# Response of the A–E torsional splitting at high barrier

A methyl group in a threefold potential tunnels between three equivalent wells, so each torsional level splits into a nondegenerate A level and a doubly degenerate E level. How does the gap between them respond to a change in the barrier height, the inertia of either part of the molecule, the barrier shape, the torsional quantum number or the overall rotation? One asymptotic formula and the steps that lead to it give the sign and the size of each effect.

## The model and its Floquet bands

Two rigid bodies turn about a common fixed axis: a top with moment of inertia $I_t$ and a frame with moment $I_f$. They stand for the methyl and vinyl groups of the process gas propene. Let $\alpha$ be the angle of the top relative to the frame, $p=-i\,\partial/\partial\alpha$, and $\hbar K$ the total angular momentum about the axis, with $K$ an integer. The top carries $\hbar p$ and the frame $\hbar(K-p)$, so the kinetic energy is

$$
\frac{\hbar^2p^2}{2I_t}+\frac{\hbar^2(K-p)^2}{2I_f}=F(p-\rho K)^2+\frac{\hbar^2K^2}{2(I_t+I_f)},\tag{1}
$$

$$
F=\frac{\hbar^2}{2}\left(\frac1{I_t}+\frac1{I_f}\right),\qquad \rho=\frac{I_t}{I_t+I_f}.
$$

The last term of (1) is common to all states of given $K$ and is dropped. Unless stated otherwise $K=0$, and

$$
H=Fp^2+\tfrac12V_3(1-\cos3\alpha).
$$

With $x=3\alpha/2$ and the energy written as $E=\tfrac94F\varepsilon$, the Schrödinger equation becomes

$$
-\psi''+\lambda^2\sin^2x\;\psi=\varepsilon\psi,\qquad \lambda^2=s=\frac{4V_3}{9F}.\tag{2}
$$

This is Mathieu's equation with parameter $q=s/4$. By Floquet's theorem its solutions can be chosen so that $\psi(x+\pi)=e^{i\theta}\psi(x)$, and their energies form bands $E_v(\theta)$, $v=0,1,2,\dots$ A full turn of the top spans three periods and must restore $\psi$. Hence $\theta=2\pi\sigma/3$, with $\sigma=0$ for species A and $\sigma=\pm1$ for species E.

Each band is $2\pi$-periodic in $\theta$, and complex conjugation of (2) shows that it is even. It therefore has a cosine series, with coefficients that depend on $v$:

$$
E(v,\sigma)=\sum_{n\ge0}a_n\cos\frac{2\pi n\sigma}{3}.\tag{3}
$$

Define the gap $\Delta_v=E_{\mathrm E}-E_{\mathrm A}$ and the signed band width $W_v=E_v(\pi)-E_v(0)$. Then

$$
\Delta_v=-\tfrac32(a_1+a_2+a_4+a_5+\dots),\qquad W_v=-2(a_1+a_3+\dots).
$$

The harmonic $\cos n\theta$ couples wells that lie $n$ barriers apart and carries $n$ tunnelling factors. At high barrier the term $n=1$ dominates both sums, which gives

$$
\Delta_v=-\tfrac32a_1=\tfrac34W_v.\tag{4}
$$

## The gap at high barrier

Take $\lambda\gg1$ at fixed $v$ and keep the leading order in $1/\lambda$. Near $x=0$, equation (2) describes a harmonic oscillator with $\varepsilon_v=(2v+1)\lambda$, so the torsional quantum is $3\sqrt{FV_3}$. In terms of the Hermite polynomials $H_v$, the normalised single-well function is

$$
u_v=N_vH_v(\sqrt\lambda\,x)\,e^{-\lambda x^2/2},\qquad N_v^2=\frac{\sqrt{\lambda/\pi}}{2^vv!}.
$$

Under the barrier put $u_v=B(x)\,e^{-\lambda(1-\cos x)}$. The terms in $\lambda^2$ cancel, and those in $\lambda$ require

$$
2B'\sin x+B\cos x=(2v+1)B.
$$

The solution is proportional to $\tan^v(x/2)/\cos(x/2)$. Matching it at small $x$ to the highest power of the Hermite polynomial, $(2\sqrt\lambda\,x)^v$, fixes the constant:

$$
u_v=N_v(4\sqrt\lambda)^v\,\frac{\tan^v(x/2)}{\cos(x/2)}\,e^{-\lambda(1-\cos x)}.
$$

At the barrier top, $x=\pi/2$, the value $u_b$ and the slope $u_b'$ thus obey

$$
u_b^2=2\sqrt{\frac\lambda\pi}\,\frac{(8\lambda)^v}{v!}\,e^{-2\lambda},\qquad u_b'=-\lambda u_b.\tag{5}
$$

Now form the Floquet sum $\psi=\sum_m e^{im\theta}u_v(x-m\pi)$. Multiply the equation for $\psi$ by $u_v$ and that for $u_v$ by $\psi$, subtract, and integrate over the central cell:

$$
(\varepsilon-\varepsilon_v)\int_{-\pi/2}^{\pi/2}u_v\psi\,dx=\Big[\psi u_v'-u_v\psi'\Big]_{-\pi/2}^{\pi/2}.
$$

The integral is 1 at leading order. At each boundary keep the two adjacent wells. Since $u_v$ has parity $(-1)^v$, at $x=\pi/2$

$$
\psi=u_b\left[1+(-1)^ve^{i\theta}\right],\qquad \psi'=u_b'\left[1-(-1)^ve^{i\theta}\right].\tag{6}
$$

This boundary contributes $2(-1)^vu_bu_b'e^{i\theta}$, and the other contributes the complex conjugate. Hence $\varepsilon-\varepsilon_v=-4(-1)^v\lambda u_b^2\cos\theta$, or $a_1=-9(-1)^vF\lambda u_b^2$. Equations (4) and (5) then give

$$
\boxed{\;\Delta_0=54F\sqrt{\frac2\pi}\left(\frac s4\right)^{3/4}e^{-2\sqrt s},\qquad \Delta_v=(-1)^v\frac{(8\sqrt s)^v}{v!}\,\Delta_0\;}\tag{7}
$$

In the ground torsional state E lies above A, and the order alternates with $v$.

## Response rules and a reference rotor

Logarithmic differentiation of (7) gives

$$
\frac{\partial\ln\Delta_0}{\partial\ln V_3}=-\kappa,\qquad \frac{\partial\ln\Delta_0}{\partial\ln F}=1+\kappa,\qquad \kappa=\sqrt s-\tfrac34.\tag{8}
$$

Let $R$ be the gap after a change divided by the original $\Delta_0$. If $V_3$ is multiplied by $g$ and $F$ by $f$, holding $\kappa$ fixed gives the quick estimate

$$
R_{\rm est}=g^{-\kappa}f^{1+\kappa},\tag{9}
$$

while (7) itself gives

$$
R=f\,z^{3/2}\,e^{-2\lambda(z-1)},\qquad z=\sqrt{g/f},\tag{10}
$$

with $\lambda$ and $\kappa$ taken before the change. Their quotient is $R/R_{\rm est}=\exp[-2\lambda(z-1-\ln z)]$. Because $\ln z\le z-1$, the estimate is an upper bound on (10).

For the reference rotor assume $I_t=$ 3 amu Å², $I_f=$ 12 amu Å² and $V_3/hc=$ 700 cm⁻¹. These are round model parameters, and all results below belong to the model and not to propene itself. They give $F/hc=$ 7.02 cm⁻¹, $\rho=$ 0.20, $s=$ 44.3, $\lambda=$ 6.66 and $\kappa=$ 5.91. The harmonic torsional quantum is 210 cm⁻¹, and (7) gives $\Delta_0/h=$ 91.3 MHz.

## Change 1: a higher barrier

Multiply $V_3$ by $g=$ 1.1.

*Reasoning.* The barrier grows as $V_3$ and the zero-point energy as $\sqrt{V_3}$, so the level lies deeper below the top and the gap must shrink. By (8), each per cent added to the barrier removes about 5.9 per cent of the gap. Equation (9) predicts $R_{\rm est}=$ 0.570.

*Calculation.* In (10) the prefactor rises by the factor 1.07 and the exponential falls to 0.522 of its value, giving $R=$ 0.561. The gap loses 44 per cent, whereas the torsional quantum gains 4.9 per cent.

## Change 2: a heavier top

Double $I_t$ at fixed $V_3$ and $I_f$. This models the replacement of CH₃ by CD₃, with the hydrogen masses doubled and the geometry unchanged.

*Reasoning.* A larger inertia lowers $F$. This reduces the energy scale in front of (7) and also raises $s$, and both effects narrow the gap. The top supplies the fraction $1-\rho$ of $F$, so halving its share gives $f=(1+\rho)/2=$ 0.60. The estimate is $R_{\rm est}=$ 0.0294.

*Calculation.* The reduced barrier rises to $s=$ 73.8, and (10) gives $R=$ 0.0183. The gap falls by a factor of 55, to 1.67 MHz. For a free rotor the lowest A and E levels are $0$ and $F$, so the same substitution would multiply its gap by $f$. The further reduction at high barrier comes from the exponential.

## Change 3: a heavier frame

Double $I_f$ at fixed $V_3$ and $I_t$.

*Reasoning.* At $K=0$ the frame turns against the top, so its inertia also enters the tunnelling motion. The gap must again shrink. The frame supplies the smaller fraction $\rho$ of $F$, so the effect is weaker than in change 2. Here $f=1-\rho/2=$ 0.90 and $R_{\rm est}=$ 0.483.

*Calculation.* Equation (10) gives $R=$ 0.474. In the limit $I_f\to\infty$ the factor $f$ tends to $1-\rho$ and $R$ to 0.197. No increase of the frame's inertia in this model narrows the gap as much as doubling that of the top.

## Change 4: a different barrier shape

Add $\tfrac12V_6(1-\cos6\alpha)$ to the potential, with $\eta=V_6/V_3=$ 0.05. The potential in (2) becomes $\lambda^2w^2$, where

$$
w=r\sin x,\qquad r=\sqrt{1+4\eta\cos^2x}.
$$

For $0<\eta<\tfrac14$ the maximum stays at $x=\pi/2$ and keeps its height.

*Reasoning.* The flanks rise, so the barrier thickens. The tunnelling exponent $2\lambda$ becomes $2\lambda J$, with

$$
J=\int_0^{\pi/2}w\,dx=1+\tfrac23\eta+O(\eta^2).
$$

This alone would multiply the gap by about $e^{-4\lambda\eta/3}=$ 0.64. The well also stiffens, which raises the zero-point level and works in the opposite direction. That effect enters the prefactor and does not grow with $\lambda$, so at high barrier the gap should shrink, though by less than the exponent suggests.

*Calculation.* With $\gamma=\sqrt{1+4\eta}$, the ground level is $\varepsilon_0=\gamma\lambda$ and $N_0^2=\sqrt{\gamma\lambda/\pi}$. Write the tail as $N_0B\exp(-\lambda\int_0^xw\,dx)$. The amplitude obeys $2wB'+w'B=\gamma B$, and the solution with $B(0)=1$ is

$$
B^2=\frac{2\gamma^2}{r\,(r+\gamma\cos x)}.
$$

At the barrier top $w=1$ and $B^2=2\gamma^2$. The relation $u_b'=-\lambda u_b$ still holds, so the gap scales as $u_b^2$:

$$
R=\gamma^{5/2}e^{-2\lambda(J-1)},\qquad J=\frac\gamma2+\frac{\operatorname{arsinh}(2\sqrt\eta)}{4\sqrt\eta}.\tag{11}
$$

To first order in $\eta$, $\ln R=(5-\tfrac43\lambda)\eta$, which is negative for the reference rotor. Equation (11) gives $R=$ 0.816. Two potentials of equal height therefore need not have equal gaps.

## Change 5: one torsional quantum

Excite the reference rotor from $v=0$ to $v=1$.

*Reasoning.* The A state has $\theta=0$. By (6) it has zero slope at the barrier top for even $v$ and a node there for odd $v$. The node puts A at the top of its band, so the gap changes sign. The excited level also faces a lower and thinner barrier, so the magnitude grows.

*Calculation.* Equation (7) gives $R=-8\sqrt s=$ −53.2, or $\Delta_1/h=$ −4.86 GHz. Consider the transitions from $v=0$ to $v=1$ that conserve $\sigma$. The E line is displaced from the A line by $(\Delta_1-\Delta_0)/h$. Both terms are negative, so the E line has the lower frequency, and the upper state supplies most of the separation.

## Change 6: rotation about the axis

Return to $v=0$ and let $K\ne0$.

*Reasoning.* The substitution $\psi=e^{i\rho K\alpha}\chi$ removes $\rho K$ from (1). The function $\chi$ obeys (2) with the Floquet phase $\theta=2\pi\sigma/3-\beta$, where $\beta=2\pi\rho K/3$. The band is unchanged, but the three states sample it at shifted points. For small $\beta$ the A state climbs from the band minimum and the two E states move in opposite directions. The mean gap should shrink and the E pair should split.

*Calculation.* Keeping $a_1=-\tfrac23\Delta_0$ in the cosine series gives

$$
\tfrac12(E_{+1}+E_{-1})-E_{\mathrm A}=\Delta_0\cos\beta,\qquad E_{+1}-E_{-1}=-\frac{2}{\sqrt3}\,\Delta_0\sin\beta,\tag{12}
$$

where the subscripts $\pm1$ denote $\sigma$. For $K=1$ the mean gap has $R=$ 0.914, and the E pair is split by 0.470 times $\Delta_0$. The mean gap first turns negative when $\rho K$ passes $\tfrac34$. For the reference rotor this happens at $K=4$, where $R=$ −0.105.

## Comparison with diagonalisation

The predictions can be checked without the high-barrier expansion. In the basis $e^{i(3k+\sigma)\alpha}$ the nonzero matrix elements are

$$
H_{kk}=F(3k+\sigma-\rho K)^2+\tfrac12(V_3+V_6),\qquad H_{k,k\pm1}=-\tfrac14V_3,\qquad H_{k,k\pm2}=-\tfrac14V_6.
$$

Take $k$ from $-12$ to $12$. The formal value $\sigma=\tfrac32$ supplies the band edge $\theta=\pi$. For the reference rotor, diagonalisation gives $\Delta_0/W_0=$ 0.7500, in agreement with (4), and $\Delta_0/h=$ 85.0 MHz. This gap is 0.931 times the asymptotic value, and the quotient rises to 0.955 at $s=$ 100.

In the table, each column is normalised to the reference gap obtained by the same method.

| Change | Asymptotic $R$ | $R$ from diagonalisation |
|---|---|---|
| $V_3$ multiplied by 1.1 | 0.561 | 0.563 |
| $I_t$ doubled | 0.0183 | 0.0186 |
| $I_f$ doubled | 0.474 | 0.476 |
| $V_6/V_3=$ 0.05 | 0.816 | 0.788 |
| $v=1$ | −53.2 | −42.5 |
| $K=1$, mean gap | 0.914 | 0.914 |
| $K=4$, mean gap | −0.105 | −0.105 |

Every predicted direction is confirmed. The first three ratios agree within 3 per cent, more closely than the gap itself, because the error of (7) largely cancels between numerator and denominator. The ratio for the change of shape agrees within 10 per cent. For $v=1$ the asymptotic formula overestimates the magnitude: the diagonalised $\Delta_1$ is 0.743 times the value from (7), and this quotient rises to 0.830 at $s=$ 100. The two ratios for rotation agree within 1 per cent, since (12) rests on the dominance of $a_1$ and does not use its asymptotic value.

The plot below shows the magnitudes of $\Delta_0$ and $\Delta_1$ against the barrier height, from (7) and from diagonalisation, with $F/hc=$ 7.02 cm⁻¹, $V_6=0$ and $K=0$ held fixed. Both gaps fall by several orders of magnitude as the barrier rises, and $|\Delta_1|$ stays far above $\Delta_0$. The asymptotic formula overestimates both, more so for $v=1$, and its relative error shrinks with increasing barrier.

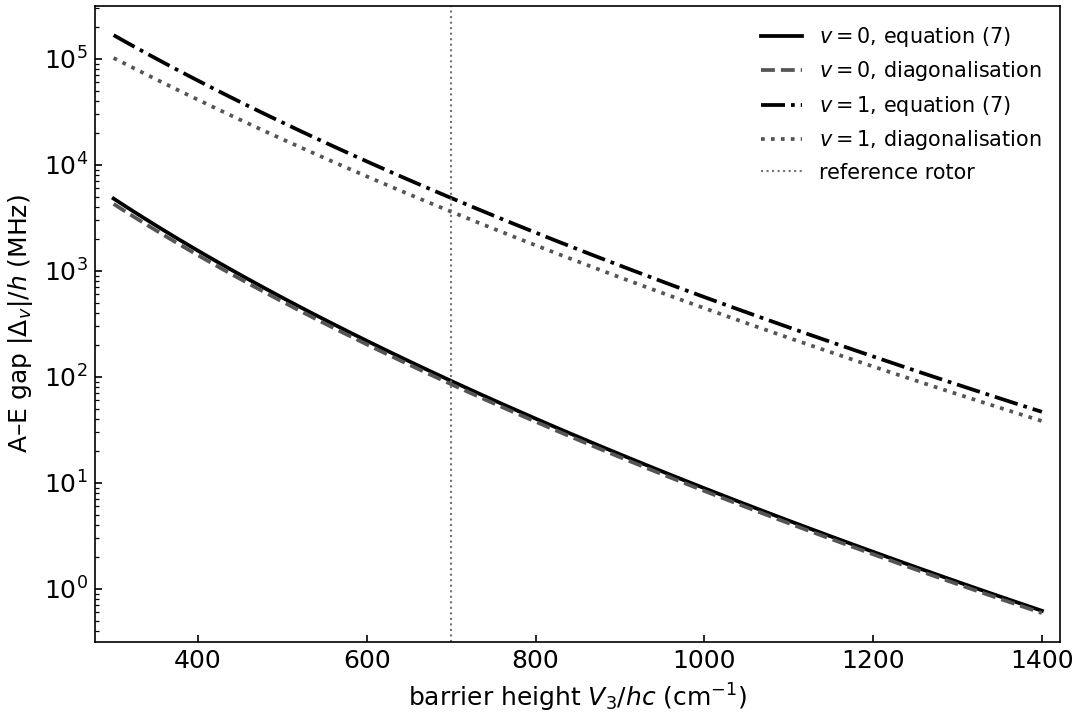

